Dear colleague,

Your polypropylene slurry filter has been rinsed with deionised water at 298 K for 3600 s, and it still sheds particles. How does the effluent concentration respond if you double the flow, lower the detachment barriers, or change the water temperature? For the last two, the answer depends on whether you make the change at the start of the rinse or now.

Here is the model. At t = 0 the filter holds N₀ particles, whose barriers E are spread uniformly from E₁ to E₁ + W. Each particle leaves at the first-order rate k = ν exp(−E/k_BT), where k_B is Boltzmann's constant. The inlet water is clean, nothing is recaptured, and released particles reach the outlet without delay. The attempt rate ν does not depend on temperature, the barriers do not depend on temperature or flow, and c denotes the mean concentration.

At flow Q,

c(t) = (N₀/QW) ∫ k exp(−kt) dE.

Since |dE| = k_BT dk/k, the integral over barriers becomes one over rates, from the slowest, k_s, to the fastest, k_f:

c(t) = (N₀k_BT/QWt) [exp(−k_s t) − exp(−k_f t)].

For 1/k_f ≪ t ≪ 1/k_s the bracket tends to 1, which leaves

c(t) = N₀k_BT/(QWt).

I take these assumed values: N₀ = 10⁹, ν = 10⁹ s⁻¹, E₁ = 0.5 eV and W = 0.5 eV. With your flow of 100 cm³/s, the release times run from 0.286 s to 8.17 × 10⁷ s. Your rinse time lies between them, and the model gives c = 143 particles per cm³.

REASONING FIRST

At time t, the release per unit barrier, k exp(−kt), peaks where k = 1/t. This defines a front at E* = k_BT ln(νt), now at 0.742 eV. Particles well below the front have mostly left, and those well above it have mostly stayed.

Flow: release does not depend on Q, so more water dilutes the same number of particles per second. The concentration must fall, whenever you make the change.

Barriers lowered from the start: the front meets different particles, but equally many per unit barrier. While t stays between the new fastest and slowest release times, c should not change. If you lower the barriers now, the particles waiting at the front suddenly leave faster, so c must jump up.

Warmer water from the start: the front has moved to higher barriers, but its rate is still 1/t. Its width in energy is proportional to k_BT, so c rises in proportion to T. If you warm the water now, the rates rise before the population has had time to adjust. At E*, the rate grows by the factor

exp[(E*/k_B)(1/T₁ − 1/T₂)] = (νt₁)^(1 − T₁/T₂),

where T₁ and T₂ are the old and new temperatures and t₁ is the time of the change. This predicts a larger rise than a warm start gives.

NOW THE CALCULATION

1. Doubling Q halves c, to 71.3 particles per cm³. The number shed per second is unchanged.

2. Suppose a change in water chemistry lowers every barrier by an assumed δ = 0.05 eV. Made at the start, it leaves the inverse-time result unchanged. Made now, it multiplies every rate by exp(δ/k_BT₁), while the surviving population is momentarily the same. The concentration therefore jumps by a factor of 7.01.

3. Water at 308 K from the start multiplies c by T₂/T₁, a rise of 3.36 %.

4. For a sudden change to T₂ now, write r = T₁/T₂. A particle with old rate k acquires the new rate ν^(1−r) k^r. Just after the change,

c₊ = (N₀k_BT₁/QW) ν^(1−r) ∫ k^(r−1) exp(−kt₁) dk.

Because k_s t₁ ≪ 1 ≪ k_f t₁, I extend the limits to 0 and ∞. With u = kt₁ the integral is t₁^(−r) Γ(r), where Γ(r) = ∫₀^∞ u^(r−1) exp(−u) du. Dividing by the concentration just before the change gives

c₊/c₋ = Γ(T₁/T₂) (νt₁)^(1 − T₁/T₂).

The power is the front estimate, 2.56; Γ accounts for the spread of rates around the front. For 308 K the full factor is 2.61, so c jumps to 372 particles per cm³. For sudden cooling to 288 K the same formula gives a factor of 0.360, a drop to 51.3 particles per cm³.

So the same warm water produces a larger rise when it arrives now than when it has run from the start. A warm start changes the width of the front; a sudden change acts on the particles that the cooler rinse has left behind.

The plot below shows how much each barrier energy contributes to c at t₁ = 3600 s and your flow of 100 cm³/s, so the area under a curve is the concentration. With water at 308 K from the start, the peak keeps the height it has at 298 K, but it lies at higher barriers and is slightly wider. When the same warm water arrives now, the peak stays almost where it was and becomes much taller.

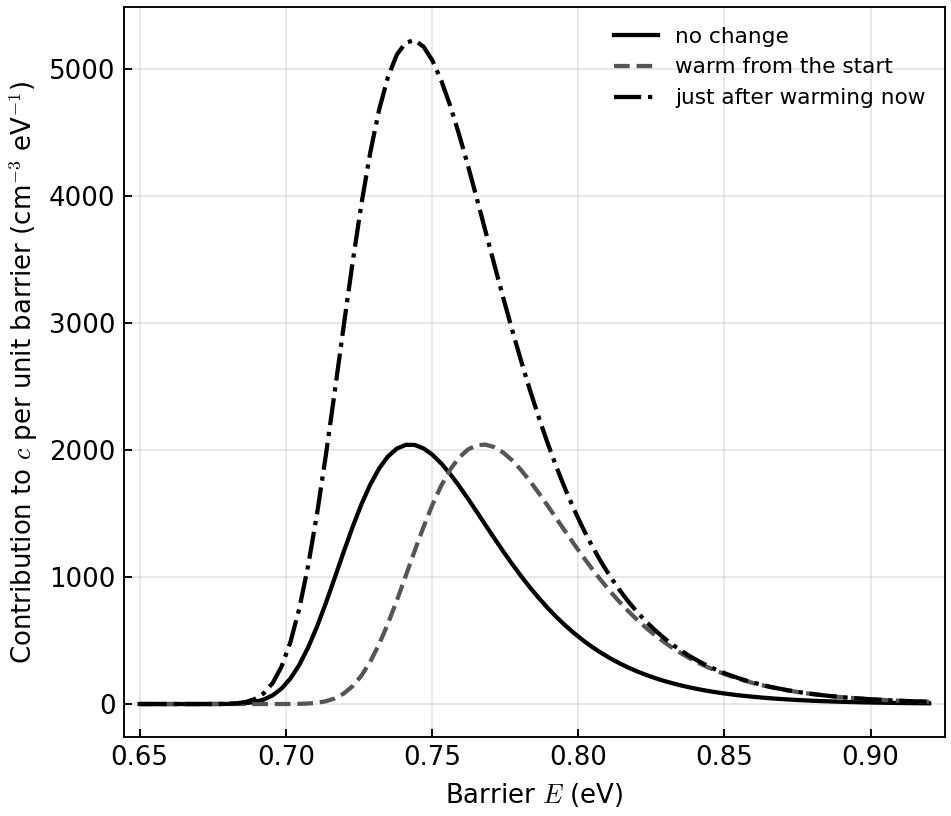

